# Estimating the pull on two core electrons

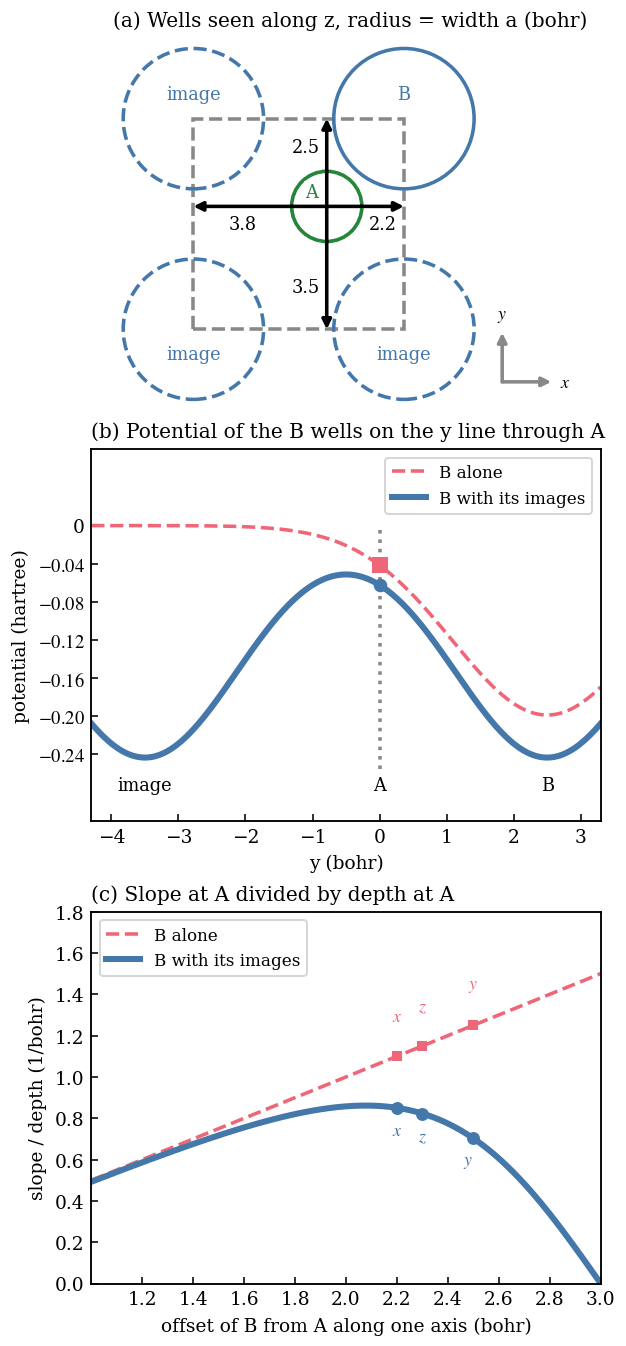

**Panel (a), green circle.** Atom A holds two core electrons in a model crystal of Gaussian wells, repeated every 6 bohr. In the augmented-plane-wave (LAPW) method, these electrons are solved in a spherical potential and cannot polarize. The pull of their surroundings on them must therefore be added to the force on the atom. To estimate it, treat them as a point charge at A and keep only the B wells.

**Panel (b), blue dot on the dotted line.** Read how far it lies below zero: about 0.06 hartree. This depth belongs to the point A, so it serves for all three directions.

**Panel (c), blue dot *y*.** Its height is the slope divided by that depth. Multiply the two readings, then double for two electrons:

$$F_y \approx 2\times0.06\times0.7 = 0.084\ \text{hartree/bohr},$$

directed towards B. The full self-consistent calculation gives 0.094. The estimate leaves out the width of the core and the valence density.

**Panel (c), blue dot *x*.** Repeat the product with this height. The pull is stronger than along *y*, and panel (a) shows why: compare the two long arrows. The opposing images are nearer along *y*, so they cancel more of B's pull.

**Panels (b) and (c), salmon squares.** Now repeat both estimates for B alone, using the square in (b) and the squares *x* and *y* in (c). Adding the images deepens the potential at A, yet it weakens the pull along *y* while strengthening it along *x*.

**Panel (a), lower right image.** This well shows how both can happen. It lies on B's side in *x*, so it helps B there, but on the opposite side in *y*, where it pulls back. The net effect of all the images has to be worked out separately for each direction.